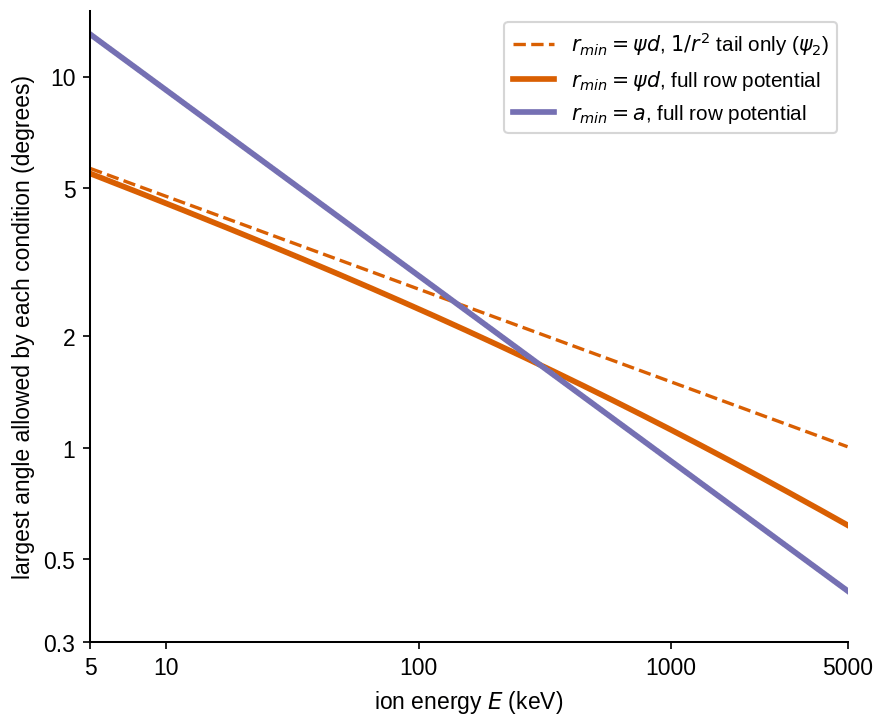

**Exercise**

A boron ion of energy $E$ travels along a ⟨100⟩ row of silicon atoms at a small angle $\psi$. The row steers it away smoothly if the closest distance $r_{\min}$ passes two tests. It must be at least $\psi d$, with $d = 0.543$ nm the atomic spacing, so that several atoms share the deflection. It must also be at least the screening length $a$, because closer in, the vibrating atoms no longer form a smooth line. The curves show the largest angle each test allows, for a single isolated row of screened atoms.

You need a critical angle for a simulation and have three options:

- **T**, dashed: a closed formula, $\psi \propto E^{-1/4}$
- **F**, solid orange: a root found numerically at every energy
- **C**, blue-violet: a closed formula, $\psi \propto E^{-1/2}$

The reference is the stricter of the two full-potential limits.

1. In which energy range is each option the best choice, if you want a closed formula wherever one stays within 10% of the reference?
2. You drop F altogether. At what energy should you switch formulas, and what is the largest error?
3. Determine $a$ from the figure.

**Solution**

**1.** Both tests must be passed, so the reference is the lower solid curve: orange on the left, blue-violet on the right of their crossing near 300 keV.

On a logarithmic axis a fixed ratio is a fixed height. Since $\ln 1.1/\ln 2 \approx 0.14$, an excess of 10% is about one seventh of the distance between the marks 1 and 2. The dashed curve rises this far above solid orange at roughly 50 keV. Coming from the right, the blue-violet curve does so at roughly 180 keV.

So T is best below about 50 keV, C above about 180 keV, and F earns its numerical work only in between.

**2.** Always take the lower of the two closed formulas, which means switching where the dashed and blue-violet curves cross, near 140 keV. The error peaks there: T drifts away from solid orange up to this point, and C closes in on it afterwards. The gap down to solid orange is about one fifth of the distance from 1 to 2, a factor

$$2^{1/5} \approx 1.15 .$$

The angle is at most about 15% too large. The tests themselves are estimates with a factor of order one left open, so for most purposes F can be dropped.

**3.** Where the two *solid* curves cross, $E$, $\psi$ and the potential are all the same, so the turning point is too. Both conditions then hold at once: $r_{\min} = \psi d = a$. Read the angle at that crossing, convert it to radians and multiply by $d$:

$$a \approx 1.7^\circ \times \frac{\pi}{180^\circ} \times 0.543\ \text{nm} \approx 0.016\ \text{nm}.$$

The dashed crossing cannot be used this way, because its two curves belong to different potentials.